# Kinetic parameters from SET voltages at three sweep rates

## Problem

I take a model Ag/GeS$_2$/W cell with an electrolyte thickness $L$ of 30 nm at 300 K. The voltage on the Ag electrode rises from zero as $V=st$. The SET voltages below are made up for this exercise and rounded to the millivolt.

| Sweep rate (V/s) | SET voltage (V) |
|---:|---:|
| 1 | 0.294 |
| 10 | 0.441 |
| 100 | 0.592 |

Each voltage carries an independent standard error $\sigma$ of 2 mV, and $L$ carries an independent one, $\sigma_L$, of 1 nm. I treat the temperature and the sweep rates as free of error.

My premises are these:

- Charge transfer limits the filament's growth, and the full applied voltage drives that step.
- The growth speed is $v=v_0e^{V/V_0}$ for all $V\ge 0$, with $V_0=k_BT/(\alpha ze)$. Here $\alpha$ is the transfer coefficient and $z$ the ion's charge number, assumed to be 1. The reverse reaction is left out.
- The filament starts at zero length, and SET occurs when its length reaches $L$.

I want $V_0$, $\alpha$ and $v_0$ from the slowest and fastest sweeps, with their errors. The middle reading is kept back as a test.

## The sweep-rate law

The filament crosses the electrolyte when

$$L=\int_0^{V_{\rm set}/s}v_0e^{st/V_0}\,dt=\frac{v_0V_0}{s}\left(e^{V_{\rm set}/V_0}-1\right),$$

so that

$$V_{\rm set}=V_0\ln\left(1+\frac{sL}{v_0V_0}\right).$$

Differentiation gives the local slope

$$\frac{dV_{\rm set}}{d\ln s}=V_0\left(1-e^{-V_{\rm set}/V_0}\right).$$

For $sL/(v_0V_0)\to\infty$ it tends to $V_0$, which means $V_0\ln 10$ per decade of sweep rate.

## Inversion

I number the readings 1, 2, 3 from slow to fast. Dividing the crossing condition for reading 3 by that for reading 1 removes both $L$ and $v_0$. With $q=V_1/V_0$ and $\rho=V_3/V_1$,

$$\frac{e^{\rho q}-1}{e^q-1}=\frac{s_3}{s_1}.$$

Does this fix $q$? The logarithm of the left side has the derivative $[h(\rho q)-h(q)]/q$, where $h(y)=y/(1-e^{-y})$. Since

$$h'(y)=\frac{1-(1+y)e^{-y}}{(1-e^{-y})^2}>0\quad(y>0),$$

the left side rises steadily for $\rho>1$, from $\rho$ at $q\to0$ to infinity. There is one positive root when $1<\rho<s_3/s_1$, and the data meet this condition.

The root is $q=$ 4.533. From it I get

- $V_0=V_1/q=$ 64.9 mV;
- $\alpha=k_BT/(zeV_0)=$ 0.399;
- $v_0=s_1L/[V_0(e^q-1)]=$ 5.03 nm/s.

The slope at 1 V/s is then 147.7 mV per decade, and its fast-sweep limit is 149.3 mV per decade.

Had I used the limiting slope between the two readings, $(V_3-V_1)/\ln(s_3/s_1)$, I would have found 64.7 mV for $V_0$. This estimate is low because $(1+rx)/(1+x)<r$ for $r>1$ and $x>0$.

## How the errors carry through

I define $w_i=1/(1-e^{-V_i/V_0})$ and $D=w_3V_3-w_1V_1$. To first order,

$$d\ln\left(e^{V_i/V_0}-1\right)=\frac{w_i}{V_0}\left(dV_i-V_i\frac{dV_0}{V_0}\right).$$

The ratio $s_3/s_1$ is fixed, so these differentials are equal for $i=1$ and $i=3$. Hence

$$\frac{dV_0}{V_0}=\frac{w_3\,dV_3-w_1\,dV_1}{D}.$$

Putting this into the differential of $\ln v_0$ gives

$$\frac{dv_0}{v_0}=\frac{dL}{L}+\frac{w_3(w_1V_1-V_0)\,dV_3-w_1(w_3V_3-V_0)\,dV_1}{V_0D}.$$

Independent errors add in squares:

$$\frac{\sigma_{V_0}}{V_0}=\frac{\sigma_\alpha}{\alpha}=\frac{\sigma\sqrt{w_1^2+w_3^2}}{D},$$

$$\left(\frac{\sigma_{v_0}}{v_0}\right)^2=\left(\frac{\sigma_L}{L}\right)^2+\sigma^2\,\frac{w_3^2(w_1V_1-V_0)^2+w_1^2(w_3V_3-V_0)^2}{V_0^2D^2}.$$

| Parameter | Value | Standard error |
|---|---:|---:|
| $V_0$ (mV) | 64.9 | 0.6 |
| $\alpha$ | 0.399 | 0.004 |
| $v_0$ (nm/s) | 5.03 | 0.35 |

The relative error of $v_0$ is 6.9 percent, against 0.96 percent for $V_0$. The slow reading contributes more to the error of $v_0$ than the fast one does.

## Test on the middle reading

The law predicts

$$V_2^*=V_0\ln\left[1+\frac{s_2}{s_1}(e^q-1)\right],$$

which is 0.4427 V. With $w_2$ evaluated at $V_2^*$ and $\lambda=(w_2V_2^*-w_1V_1)/D$, the same differentials give

$$dV_2^*=\frac{(1-\lambda)w_1\,dV_1+\lambda w_3\,dV_3}{w_2}.$$

The prediction therefore has a standard error of 1.4 mV. The middle reading was not used in the inversion, so its own error adds in squares, and the difference between reading and prediction has a standard error of 2.5 mV. The difference itself is 1.7 mV in magnitude. It lies within one standard error, so the three readings are consistent with the model at that level.

The full sweep-rate law is set against its fast-sweep limit, $V_0\ln[sL/(v_0V_0)]$, with the three readings as points; $L$ is held at 30 nm, $V_0$ at 64.9 mV and $v_0$ at 5.03 nm/s. The two curves nearly coincide over the range of the readings. Toward slow sweeps they part: the full law flattens and stays positive, while the limit keeps its slope and runs down through zero.

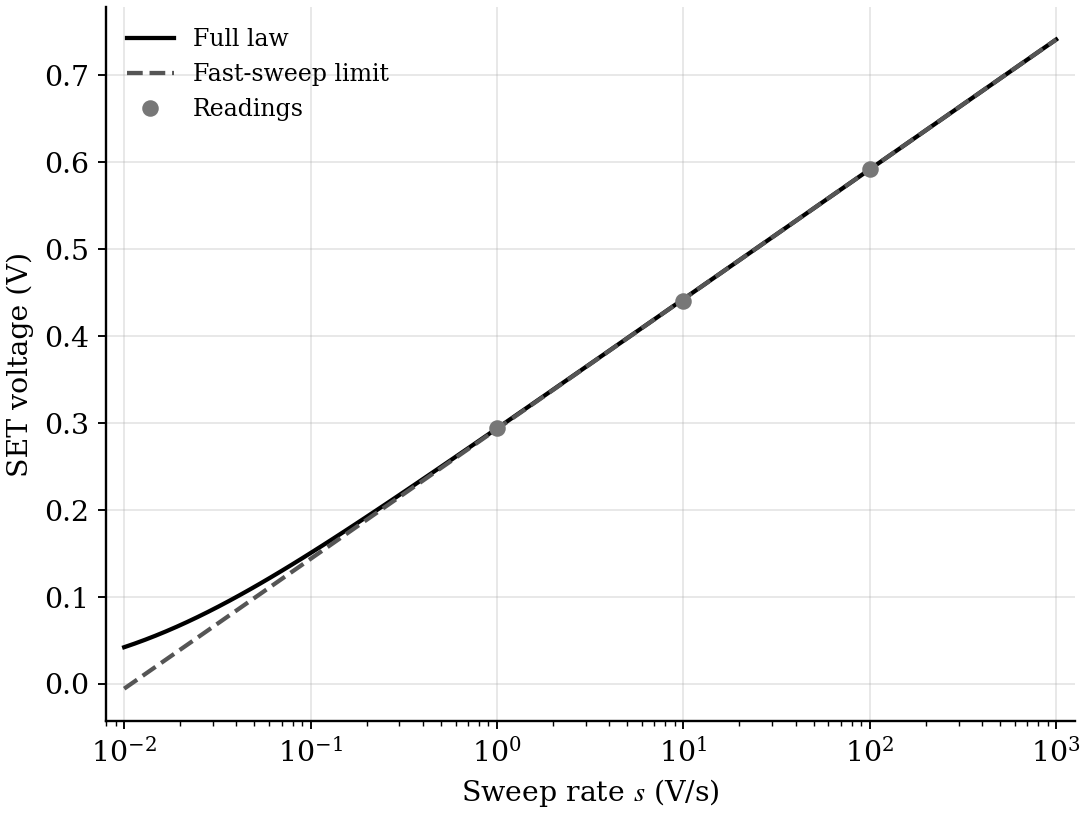

